LARMOR–LANGEVIN DIAMAGNETISM OF CLOSED SHELLS: LIMITS AND SCALING

1. Statement

SI units are used. An electron has charge −e and mass m, M is the magnetisation, and χ = M/H. The atoms or ions have a fixed point nucleus, obey the non-relativistic Schrödinger equation and are all in a ground state with total L = 0 and S = 0. At number density n, in a weak field and for |χ| ≪ 1,

χ = −μ₀ n e² Σᵢ⟨rᵢ²⟩ / (6m),

where rᵢ is the distance of electron i from the nucleus. The molar susceptibility is χ_m = χ N_A/n.

For a two-electron ion of nuclear charge Z, let both electrons occupy one 1s exponential. Minimising its energy gives the screened charge q = Z − 5/16, and then

Σᵢ⟨rᵢ²⟩ = 6a₀²/q²,  χ_m = −μ₀ N_A e² a₀² / (m q²).

This is the one-exponent model. Its regimes are as follows.

• Nuclear charge. For large Z, −χ_m falls as Z⁻²[1 + 5/(8Z) + …]. As Z falls to 5/16 it diverges as (Z − 5/16)⁻². The crossover is at Z× = (5/16)(2 + √2) = 1.07.
• Magnetic field. With B₀ = ħ/(e a₀²) = 2.35 × 10⁵ T, the induced moment is linear in B for B ≪ q²B₀. If the exponential may contract in the field, the moment saturates for B ≫ q²B₀. The crossover is at B× = √2 q²B₀.
• Density. χ is proportional to n while its low-density value χ₀ satisfies |χ₀| ≪ 1. The crossover is at |χ₀| = 1.

2. Numbers for H⁻ and Li⁺

One-exponent model:

Quantity | H⁻ | Li⁺
q | 11/16 | 43/16
root-mean-square radius √3 a₀/q, in Å | 1.33 | 0.341
χ_m, in m³/mol | −1.26 × 10⁻¹⁰ | −8.27 × 10⁻¹²
increase of −χ_m by screening, (Z/q)² | 2.12 | 1.25
the same from 1 + 5/(8Z) | 1.62 | 1.21
crossover field B×, in T | 1.57 × 10⁵ | 2.40 × 10⁶

For one electron in the 1s state of hydrogen, ⟨r²⟩ = 3a₀², so the orbital diamagnetic part is −2.99 × 10⁻¹¹ m³/mol. The spin moment of that atom is a separate contribution.

3. Dimensional analysis

The ratio of induced moment to field has the unit C² m²/kg. From e, m and one length ℓ, the combination with this unit is e²ℓ²/m: the coulombs fix the power of e, the kilograms that of m, and the metres that of ℓ. At fixed n, the susceptibility therefore scales with the square of the shell radius.

Since μ₀e²/m = 4πα²a₀, with α the fine-structure constant, the general result can be written

χ = −(2π/3) α² a₀ n Σᵢ⟨rᵢ²⟩,

and the one-exponent model gives χ = −4πα² n a₀³/q². The factor α² sets the scale of χ once n a₀³ and q are given.

4. Proof of the general result

In the gauge A = B × r/2, with B along z, the kinetic energy (p + eA)²/(2m) summed over the electrons gives two field terms:

(e/2m) B L_z  and  (e²B²/8m) Σᵢ(xᵢ² + yᵢ²).

The spins add a term proportional to B S_z. A state with L = 0 and S = 0 is annihilated by L_z and by S_z. The linear terms therefore contribute neither in first order nor, through excited states, in second order. What remains at order B² is the expectation value of the quadratic term.

The state is spherical, so ⟨x² + y²⟩ = (2/3)⟨r²⟩, and

ΔE = e²B² Σᵢ⟨rᵢ²⟩/(12m).

The moment along the field is −∂ΔE/∂B = −e²B Σᵢ⟨rᵢ²⟩/(6m). Multiplying by n and setting B = μ₀H, which is the leading order for |χ| ≪ 1, gives the statement.

5. Proof of the screened charge

From here on lengths are in a₀ and energies in the hartree energy E_h, unless units are shown. Each electron has the density (ζ³/π) exp(−2ζr). Per electron the kinetic energy is ζ²/2 and the nuclear attraction is −Zζ. One electron cloud produces the electrostatic potential

1/r − exp(−2ζr)(ζ + 1/r),

and averaging it over the other cloud gives the repulsion 5ζ/8. The total energy is

E(ζ) = ζ² − 2Zζ + 5ζ/8 = (ζ − q)² − q²,  q = Z − 5/16.

The minimum lies at ζ = q and has the value −q². The radial integral 4ζ³∫r⁴ exp(−2ζr) dr from 0 to ∞ equals 3/ζ², so two electrons give 6/q².

6. Nuclear charge: two regimes and the crossover

Screening multiplies the unscreened −χ_m by

(Z/q)² = [1 − 5/(16Z)]⁻².

Large Z. Expanding in 1/Z gives 1 + 5/(8Z) + …, so the leading correction increases the diamagnetism.

Small q. Put Z = 5/16 + q with q ≪ 5/16. The factor becomes (5/(16q))²[1 + 32q/5 + …]. This is a limit of the model formula, in which Z is treated as continuous.

Crossover. Let Z× be the charge at which screening doubles −χ_m. Then 1 − 5/(16Z×) = 1/√2, which gives Z× = (5/16)(2 + √2). H⁻ lies below this charge and Li⁺ above it.

The same charge marks an energy threshold. A one-electron ion with the second electron at rest far away has energy −Z²/2. The trial energy −q² is lower than this when (Z/q)² < 2, that is, when Z > Z×. For H⁻ the trial energy is −0.473 E_h, above −1/2 E_h, so the one-exponent function does not prove that H⁻ is bound.

7. Dependence on the trial function near the threshold

Give the two electrons different exponents a and b in the symmetric spatial function

exp(−ar₁ − br₂) + exp(−br₁ − ar₂),

combined with the spin singlet. The squared overlap of the two normalised orbitals is S² = 64a³b³/(a + b)⁶. The radial integrals then give

Σᵢ⟨rᵢ²⟩ = [3/a² + 3/b² + 24S²/(a + b)²]/(1 + S²).

The energy is

E = [(a² + b²)/2 + S²ab + J + 5S²(a + b)/16]/(1 + S²) − Z(a + b),
J = ab/(a + b) + a²b²/(a + b)³.

Here J is the repulsion of the two orbital densities, and the term with 5/16 is the exchange integral. For a = b both formulas return to those of the one-exponent function.

With assumed exponents a = 1.04 and b = 0.28 for H⁻, the energy is −0.5133 E_h. It lies below −1/2 E_h, so by the variational principle H⁻ is bound. With assumed exponents a = 3.3 and b = 2.08 for Li⁺, the energy is −7.249 E_h, against −7.223 E_h for one exponent.

Two-exponent model:

Quantity | H⁻ | Li⁺
Σᵢ⟨rᵢ²⟩, in a₀² | 34.8 | 0.905
χ_m, in m³/mol | −3.46 × 10⁻¹⁰ | −9.00 × 10⁻¹²
ratio to the one-exponent χ_m | 2.74 | 1.09

The ratio is larger for H⁻, the ion below Z×. The variational principle orders the energies and not the values of ⟨r²⟩, so these ratios measure the dependence on the trial function and are not error bounds.

8. Magnetic field: two regimes and the crossover

Let the common exponent ζ adjust to the field while the function stays spherical and the spins stay in the singlet. With γ = B/B₀, the quadratic field term for two electrons is γ²/(2ζ²), and

E(ζ) = (ζ − q)² − q² + γ²/(2ζ²).

Put ζ = qu and γ = q²t. Then E = q²F, where

F = u² − 2u + t²/(2u²),  with u⁴ − u³ = t²/2 at the minimum.

The charge q has left the scaled problem, so one curve F(t) serves H⁻, Li⁺ and every other q > 0 in this model. At the minimum dF/dt = t/u², and E_h/B₀ = 2μ_B, with μ_B the Bohr magneton. The moment is therefore −2μ_B t/u².

Weak field. To first order u = 1 + t²/2, which gives

F = −1 + t²/2 − t⁴/4 + …,  moment = −2μ_B t(1 − t² + …).

The field contracts the shell, and the contraction reduces the ratio of moment to field by the fraction t². At B = 10 T, the moment of H⁻ is −1.80 × 10⁻⁴ μ_B and this fraction is 8.10 × 10⁻⁹.

Strong field. The terms u² and t²/(2u²) dominate and balance at u² = t/√2. Inserting this into F gives

F = √2 t − 2^(3/4) √t + …,

and the moment tends to −2√2 μ_B. This limit belongs to the spherical family. Two free electrons of opposite spin in the lowest Landau level, without motion along the field, have the energy γE_h and hence the moment −2μ_B.

Crossover. The linear law 2μ_B t and the saturation value 2√2 μ_B meet at t = √2, that is, at B× = √2 q²B₀. There u⁴ − u³ = 1, so u = 1.38, and the moment is 0.525 of the value given by the linear law. Apart from the factor √2, this is the field at which the magnetic length √(ħ/(eB)) equals the orbital length a₀/q.

The moment with the exponent adjusted to the field is compared with the linear law 2μ_B t and the saturation value 2√2 μ_B, all as magnitudes against t = B/(q²B₀), so that the curves hold for every q > 0. The moment follows the linear law in weak fields, lies clearly below both limits at the crossover t = √2, and then approaches saturation slowly from below.

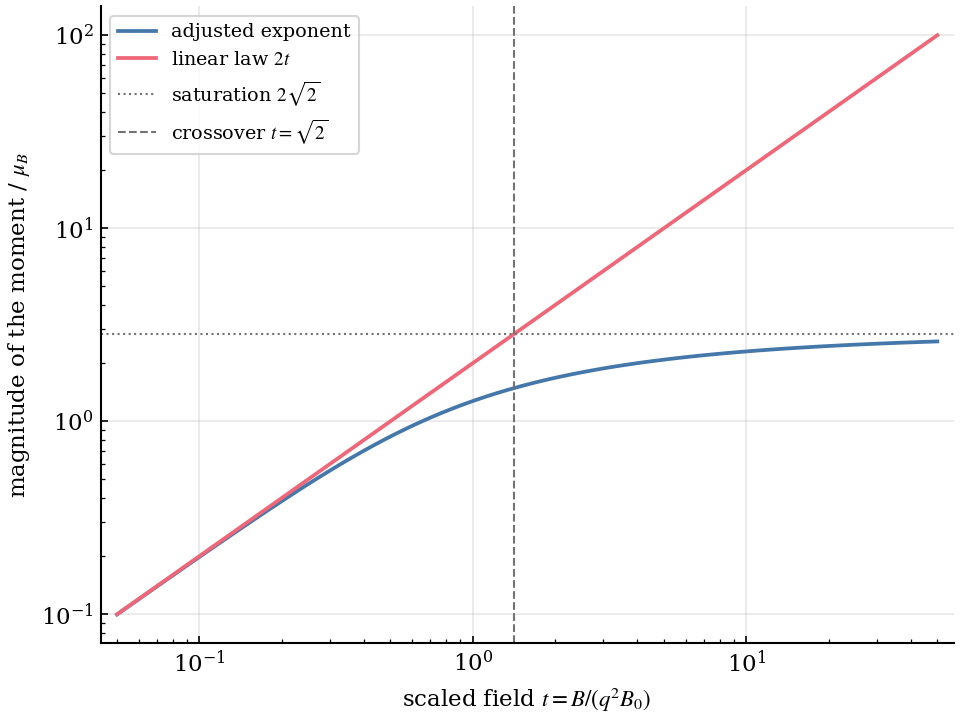

9. Density: two regimes and the crossover

Let χ₀ be the susceptibility given by the formula of section 1. Assume that each ion responds to the macroscopic field B = μ₀(H + M), and that the charges neutralising the ions carry no magnetisation. Then M = χ₀(H + M), and

χ = χ₀/(1 − χ₀).

Low density. χ = χ₀ + χ₀² + …, so the leading correction weakens the diamagnetism.

High density. χ = −1 + 1/|χ₀| + …, which tends to complete field expulsion.

Crossover. At |χ₀| = 1 the result is χ = −1/2.

To locate this density, place the ions on a simple cubic lattice with touching spheres of radius √3 a₀/q, so that n a₀³ = q³/(24√3). The model then gives

χ₀ = −πα²q/(6√3),

which is −1.11 × 10⁻⁵ for H⁻ and −4.33 × 10⁻⁵ for Li⁺. Since χ₀ is proportional to n, the crossover density exceeds the touching density by the factor 1/|χ₀|, which is 9.04 × 10⁴ for H⁻ and 2.31 × 10⁴ for Li⁺. If the description by separate ions is restricted to spheres that do not overlap, both ions stay on the low-density side.